\section{Two radii from one scattering curve}

A small-angle X-ray curve from voids in a metal film yields two radii. The small-angle end gives a Guinier radius, which weights large voids heavily. The large-angle end, combined with the integrated intensity, gives a Porod radius, which weights them less. For a log-normal population of spherical voids, the ratio of the two radii fixes the width of the distribution.

The system treated here is a model of an annealed electroplated copper film containing dilute spherical voids. The log-width is $s=$ 0.5, the median radius is assumed to be 5 nm, and the void volume fraction is assumed to be 0.002. The results in nanometres are results of this model.

\subsection{Conventions}

The scattering vector has magnitude $q=(4\pi/\lambda)\sin\theta$, where $\lambda$ is the wavelength and $2\theta$ the scattering angle. The intensity $I(q)$ is the differential scattering cross-section per unit film volume. The scattering length density differs by $\Delta\rho$ between metal and void, with the same value for every void.

There are $n$ voids per unit film volume. A void of radius $R$ has volume $v=4\pi R^3/3$. Angle brackets denote an average over the number of voids, so that each void counts once. The void fraction and the void surface per unit film volume are
\begin{equation}
\phi=\frac{4\pi}{3}\,n\langle R^3\rangle,\qquad
\frac{S}{V}=4\pi n\langle R^2\rangle .
\end{equation}

The variable $x=\ln(R/R_0)$ has the normal density
\begin{equation}
g(x)=\frac{1}{\sqrt{2\pi s^2}}\exp\!\left(-\frac{x^2}{2s^2}\right).
\end{equation}
Hence $R_0$ is the median radius by number, and $s$ is the standard deviation of $\ln R$.

The Guinier sphere radius $R_{\mathrm G}$ is defined by the initial fall of the intensity,
\begin{equation}
\frac{I(q)}{I(0)}=1-\frac{q^2R_{\mathrm G}^2}{5}+O(q^4).
\end{equation}
In terms of the radius of gyration $R_g$, defined by $I/I(0)=1-q^2R_g^2/3+O(q^4)$, this means $R_{\mathrm G}=\sqrt{5/3}\,R_g$. The Porod radius is
\begin{equation}
R_{\mathrm P}=\frac{3\phi}{S/V}.
\end{equation}
For voids of a single radius $R$, the definitions of $\phi$ and $S/V$ give $R_{\mathrm P}=R$. Two quantities read from the curve will supply $R_{\mathrm P}$:
\begin{equation}
K=\lim_{q\to\infty}q^4I(q),\qquad
Q=\int_0^\infty q^2I(q)\,dq .
\end{equation}

\subsection{The result}

Both derivations below arrive at
\begin{equation}
R_{\mathrm G}=R_0e^{7s^2},\qquad
R_{\mathrm P}=R_0e^{5s^2/2},\qquad
s^2=\frac{2}{9}\ln\frac{R_{\mathrm G}}{R_{\mathrm P}} .
\end{equation}

\section{First derivation: form factor and moments}

This route works in reciprocal space. It finds the intensity of one sphere, averages it over radius, and evaluates the averages by completing a square.

\subsection{Intensity of one void}

The amplitude of a sphere is the Fourier integral over its volume. The integral over directions turns the phase factor into $\sin(qr)/(qr)$, so
\begin{equation}
\int_0^R4\pi r^2\frac{\sin qr}{qr}\,dr
=\frac{4\pi}{q^3}\left(\sin qR-qR\cos qR\right).
\end{equation}
Squaring this and dividing by $v^2$ gives the form factor, with $u=qR$:
\begin{equation}
P(u)=\frac{9(\sin u-u\cos u)^2}{u^6}.
\end{equation}
In the dilute limit the voids scatter without mutual interference, and their intensities add:
\begin{equation}
I(q)=n\,\Delta\rho^2\langle v^2P(qR)\rangle .
\end{equation}

\subsection{The small-angle end}

The Taylor series of the numerator of $P$ gives
\begin{equation}
P(u)=1-\frac{u^2}{5}+\frac{3u^4}{175}+O(u^6).
\end{equation}
Near $u=0$, the difference between $P(u)$ and $1-u^2/5$ is of order $u^4$. At large $u$, $P$ is bounded and the difference grows as $u^2$. A constant $C$ therefore exists for which the difference is at most $Cu^4$ at every $u$. The average of the remainder is then at most a constant times $q^4\langle R^{10}\rangle$, which is finite for a log-normal distribution. Since $v^2$ is proportional to $R^6$,
\begin{equation}
\frac{I(q)}{I(0)}=1-\frac{q^2}{5}\frac{\langle R^8\rangle}{\langle R^6\rangle}+O(q^4),
\qquad
R_{\mathrm G}^2=\frac{\langle R^8\rangle}{\langle R^6\rangle}.
\end{equation}
The Guinier radius is thus a root-mean-square radius in which each void is weighted by the square of its volume.

\subsection{The large-angle end}

Multiplying the form factor by $q^4R^6$ gives
\begin{equation}
q^4R^6P(qR)=9R^2\left(\cos qR-\frac{\sin qR}{qR}\right)^2 .
\end{equation}
When the square is expanded, the terms containing the sine are bounded by a constant times $R^2$ and vanish at each fixed $R$ as $q\to\infty$. Since $\langle R^2\rangle$ is finite, their average also vanishes, by dominated convergence. The remaining factor is $\cos^2qR=\frac12+\frac12\cos2qR$. The average of $R^2\cos2qR$ vanishes in the limit by the Riemann--Lebesgue lemma, because $R^2$ times the radius density is integrable. What remains is
\begin{equation}
K=n\,\Delta\rho^2\left(\frac{4\pi}{3}\right)^2\frac{9}{2}\langle R^2\rangle
=8\pi^2n\,\Delta\rho^2\langle R^2\rangle
=2\pi\,\Delta\rho^2\frac{S}{V}.
\end{equation}

The integrated intensity follows from Plancherel's theorem for one void. Its indicator function equals one inside and zero outside, so its squared integral is $v$. The theorem reads
\begin{equation}
4\pi v^2\int_0^\infty q^2P(qR)\,dq=(2\pi)^3v .
\end{equation}
Summing over voids gives
\begin{equation}
Q=2\pi^2\Delta\rho^2n\langle v\rangle=2\pi^2\Delta\rho^2\phi .
\end{equation}
The contrast cancels in the ratio of $Q$ to $K$:
\begin{equation}
R_{\mathrm P}=\frac{3Q}{\pi K}=\frac{3\phi}{S/V}
=\frac{\langle R^3\rangle}{\langle R^2\rangle}.
\end{equation}
The Porod radius is thus a mean radius in which each void is weighted by its surface. It requires neither an absolute intensity scale nor the density of the metal, since a common factor in $I$ multiplies $Q$ and $K$ alike.

\subsection{Moments of the log-normal distribution}

The moment of order $k$ is
\begin{equation}
\frac{\langle R^k\rangle}{R_0^k}
=\int_{-\infty}^{\infty}e^{kx}g(x)\,dx .
\end{equation}
The exponent is rearranged as
\begin{equation}
kx-\frac{x^2}{2s^2}
=-\frac{(x-ks^2)^2}{2s^2}+\frac{k^2s^2}{2}.
\end{equation}
The first term on the right belongs to a normal density of unit area. Hence
\begin{equation}
\langle R^k\rangle=R_0^k\,e^{k^2s^2/2}.
\end{equation}
Inserting the orders needed for the two radii gives
\begin{align}
R_{\mathrm G}&=R_0\exp\!\left[\frac{(8^2-6^2)s^2}{4}\right]=R_0e^{7s^2},\\
R_{\mathrm P}&=R_0\exp\!\left[\frac{(3^2-2^2)s^2}{2}\right]=R_0e^{5s^2/2}.
\end{align}
Their ratio is $e^{9s^2/2}$. Taking the logarithm and multiplying by $2/9$ gives the stated formula for $s^2$.

\section{Second derivation: overlap volumes and spreading in log-radius}

This route works in real space. It uses the volume shared by a void and its displaced copy, without the form factor. The log-normal averages follow from a differential equation in the variance, without completing a square.

\subsection{The overlap function}

Displace a sphere of radius $R$ by a distance $r<2R$. The part common to the sphere and its copy consists of two equal caps, so its volume is
\begin{equation}
A(r,R)=2\int_{r/2}^{R}\pi(R^2-z^2)\,dz
=\frac{4\pi R^3}{3}-\pi R^2r+\frac{\pi r^3}{12}.
\end{equation}
For $r\ge2R$ the overlap is zero. The overlap function of the film is
\begin{equation}
G(r)=n\langle A(r,R)\rangle .
\end{equation}

The squared amplitude of one void is a double integral over pairs of points in that void. The overlap $A$ counts the pairs with a given separation vector. With intensities added as before, averaging over directions gives
\begin{equation}
I(q)=\Delta\rho^2\int_0^\infty4\pi r^2G(r)\frac{\sin qr}{qr}\,dr .
\end{equation}

\subsection{Guinier radius from pair distances}

At small $q$, $\sin(qr)/(qr)=1-q^2r^2/6+O(q^4r^4)$. The initial fall of the intensity is therefore set by the mean squared distance between pairs of points:
\begin{equation}
\frac{R_{\mathrm G}^2}{5}=\frac16\,
\frac{\int_0^\infty r^4G(r)\,dr}{\int_0^\infty r^2G(r)\,dr}.
\end{equation}

Within one sphere, take two independent, uniformly distributed points with position vectors $\mathbf a$ and $\mathbf b$ from the centre. The mean of $\mathbf a\cdot\mathbf b$ is zero, and the mean of $a^2$ is $3R^2/5$. The mean squared distance is therefore $6R^2/5$. A void contributes pairs in proportion to $v^2$, hence to $R^6$. The ratio of integrals equals $(6/5)\langle R^8\rangle/\langle R^6\rangle$, and
\begin{equation}
R_{\mathrm G}^2=\frac{\langle R^8\rangle}{\langle R^6\rangle}.
\end{equation}

\subsection{Porod radius from the initial slope}

The value and slope of the overlap function at zero displacement are
\begin{equation}
G(0)=\frac{4\pi}{3}n\langle R^3\rangle=\phi,\qquad
G'(0)=-\pi n\langle R^2\rangle=-\frac14\frac{S}{V}.
\end{equation}
The Porod radius is therefore
\begin{equation}
R_{\mathrm P}=-\frac{3G(0)}{4G'(0)}
=\frac{\langle R^3\rangle}{\langle R^2\rangle}.
\end{equation}

Both quantities are available from the scattering curve. Fourier inversion at $r=0$ gives $Q=2\pi^2\Delta\rho^2G(0)$. For the slope, set $h(r)=rG(r)$. Then $h(0)=0$ and $h''(0)=2G'(0)$. Three integrations by parts give
\begin{equation}
\int_0^\infty h\sin qr\,dr
=-\frac{2G'(0)}{q^3}-\frac{1}{q^3}\int_0^\infty h'''\cos qr\,dr .
\end{equation}
The overlap and its first derivative vanish at $r=2R$, and its second derivative is $\pi r/2$ below that distance. Averaging therefore gives $G''(r)=n(\pi r/2)$ times the fraction of voids with $R>r/2$. This function is smooth for a log-normal distribution, and $h'''$ is integrable. The last integral vanishes as $q\to\infty$ by the Riemann--Lebesgue lemma. Multiplication by $4\pi\Delta\rho^2q^3$ yields $K=-8\pi\Delta\rho^2G'(0)$. The ratio again gives $R_{\mathrm P}=3Q/(\pi K)$.

\subsection{Growth of the radii with variance}

Let $t=s^2$, and consider a family of populations with the same median $R_0$ and increasing $t$. Differentiation of the normal density shows that it obeys a diffusion equation:
\begin{equation}
\frac{\partial g}{\partial t}=\frac12\frac{\partial^2g}{\partial x^2}.
\end{equation}
Define $m_k(t)=\langle R^k\rangle/R_0^k$. Multiply the diffusion equation by $e^{kx}$ and integrate twice by parts. The boundary terms vanish because the Gaussian decay overcomes the exponential growth. The result is
\begin{equation}
\frac{dm_k}{dt}=\frac{k^2}{2}m_k,\qquad m_k(0)=1.
\end{equation}
The initial condition holds because every radius tends to $R_0$ as $t\to0$. The logarithm of each moment thus grows at the constant rate $k^2/2$. For the two radii,
\begin{align}
\frac{d\ln R_{\mathrm G}}{dt}&=\frac12\left(\frac{8^2}{2}-\frac{6^2}{2}\right)=7,\\
\frac{d\ln R_{\mathrm P}}{dt}&=\frac{3^2}{2}-\frac{2^2}{2}=\frac52 .
\end{align}
Both radii equal $R_0$ at $t=0$. Integration from zero to $s^2$ gives $R_{\mathrm G}=R_0e^{7s^2}$ and $R_{\mathrm P}=R_0e^{5s^2/2}$. The logarithm of their ratio grows at the rate $9/2$, so $s^2=(2/9)\ln(R_{\mathrm G}/R_{\mathrm P})$.

\section{Numbers for the void model}

The following radii belong to the model with $s=$ 0.5 and the assumed median of 5 nm.

\begin{center}
\begin{tabular}{lll}
Radius & Formula & Value (nm)\\
\hline
Median by number & $R_0$ & 5\\
Mean by number & $R_0e^{s^2/2}$ & 5.67\\
Porod radius & $R_0e^{5s^2/2}$ & 9.34\\
Median weighted by $v^2$ & $R_0e^{6s^2}$ & 22.4\\
Guinier radius & $R_0e^{7s^2}$ & 28.8
\end{tabular}
\end{center}

The ratio $R_{\mathrm G}/R_{\mathrm P}$ is 3.08. With the assumed void fraction, the surface per unit volume is $3\phi/R_{\mathrm P}=$ 6.42 × 10⁻⁴ nm$^{-1}$. The number density is $\phi/\langle v\rangle=$ 1.24 × 10¹⁵ cm$^{-3}$.

The Guinier radius pulls away from the Porod radius as the distribution widens, although both start from the median at $s=0$. The two radii are plotted against the log-width $s$ with the median held at $R_0=$ 5 nm, and the vertical line marks the model width $s=$ 0.5.

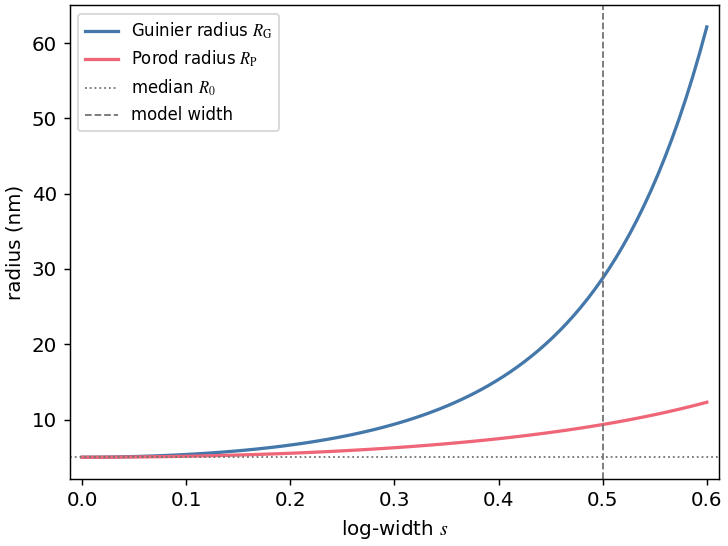

The fourth row follows from the completed square: the weight $R^6$ moves the centre of $x$ from zero to $6s^2$. Half of the forward intensity $I(0)$ therefore comes from voids larger than $R_0e^{6s^2}$. Their fraction by number is
\begin{equation}
\int_{6s^2}^{\infty}g(x)\,dx
=\frac12\,\mathrm{erfc}\!\left(\frac{6s}{\sqrt2}\right),
\end{equation}
which equals 0.00135 in this model.

\subsection{Recovering the width from a calculated curve}

The averaged form factor can be integrated numerically and treated as data. The Guinier radius is taken from the fall of $I$ between $q=0$ and $qR_0=$ 0.01. The constant $K$ is taken from $q^4I$ at $qR_0=$ 10, and $Q$ from the numerical integral of $u^2P(u)$ with its leading large-$u$ tail added. These readings give $R_{\mathrm G}/R_0=$ 5.752 and $R_{\mathrm P}/R_0=$ 1.857. The width formula then returns $s=$ 0.5012, compared with the input 0.5.

\subsection{From two readings to the distribution}

Eliminating $s$ from the expressions for the two radii gives the median:
\begin{equation}
R_0=R_{\mathrm P}\left(\frac{R_{\mathrm P}}{R_{\mathrm G}}\right)^{5/9}.
\end{equation}
As an exercise, take the made-up readings $R_{\mathrm G}=$ 24 nm and $R_{\mathrm P}=$ 9 nm. The width formula gives $s=$ 0.467, and the median is 5.22 nm. A real width requires $R_{\mathrm G}\ge R_{\mathrm P}$. Readings in the opposite order contradict at least one premise of the model or contain a reading error.

\subsection{Effect of reading errors}

Differentiating the width formula gives
\begin{equation}
\delta s=\frac{1}{9s}\,\delta\ln\frac{R_{\mathrm G}}{R_{\mathrm P}} .
\end{equation}
At $s=$ 0.5, a relative error of 0.05 in the ratio changes $s$ by 0.0111 to first order. The factor $1/s$ makes a narrow distribution more sensitive to the same relative error.

The range of the Guinier fit introduces an error of its own. Let $X=q^2R_{\mathrm G}^2$. The fourth-order term of $P$ brings in $\langle R^{10}\rangle/\langle R^6\rangle=R_{\mathrm G}^4e^{4s^2}$. Expanding the logarithm gives
\begin{equation}
\ln\frac{I(q)}{I(0)}=-\frac X5+\frac{6e^{4s^2}-7}{350}X^2+O(X^3).
\end{equation}
The local slope against $q^2$ is therefore
\begin{equation}
\frac{d\ln I}{d(q^2)}=-\frac{R_{\mathrm G}^2}{5}
\left[1-\frac{6e^{4s^2}-7}{35}X+O(X^2)\right].
\end{equation}
For $s^2>\frac14\ln\frac76$, the first correction reduces the apparent Guinier radius and hence the inferred width. In the present model, this correction reaches a fraction 0.02 of the slope at $qR_{\mathrm G}=$ 0.274, or $q=$ 0.00953 nm$^{-1}$.

\section{What each route assumes}

\subsection{Premises shared by both routes}

\begin{itemize}
\item The voids are spheres with sharp surfaces, uniform interiors and equal contrast to the metal.
\item The radii follow one log-normal distribution by number, with finite $R_0$ and $s$.
\item The voids do not overlap, and the dilute limit removes interference between different voids.
\item Each detected photon has scattered once, and $I(q)$ contains the void signal alone, free of background and instrumental smearing.
\item The curve provides the initial slope, the limit $K$ and the complete integral $Q$.
\end{itemize}

\subsection{Premises of the first route}

The first route uses the explicit form factor of a sphere. Its Guinier step uses a finite tenth moment to control the remainder. Its Porod step uses a finite second moment and a continuous radius density, which removes the oscillating cosine. Plancherel's theorem connects the integrated intensity to the void volume. The final step uses the Gaussian integral for the moments.

\subsection{Premises of the second route}

The second route uses the explicit overlap of two spheres and the mean squared distance between points in a sphere. Its link to $K$ uses an integrable third derivative of $rG(r)$, which the log-normal density supplies. Its link to $Q$ uses Fourier inversion at zero displacement. The final step uses a family of normal densities with a fixed centre and growing variance, together with vanishing boundary terms. This family is a mathematical path from equal radii to the given distribution, and the derivation does not require the voids to follow it during annealing.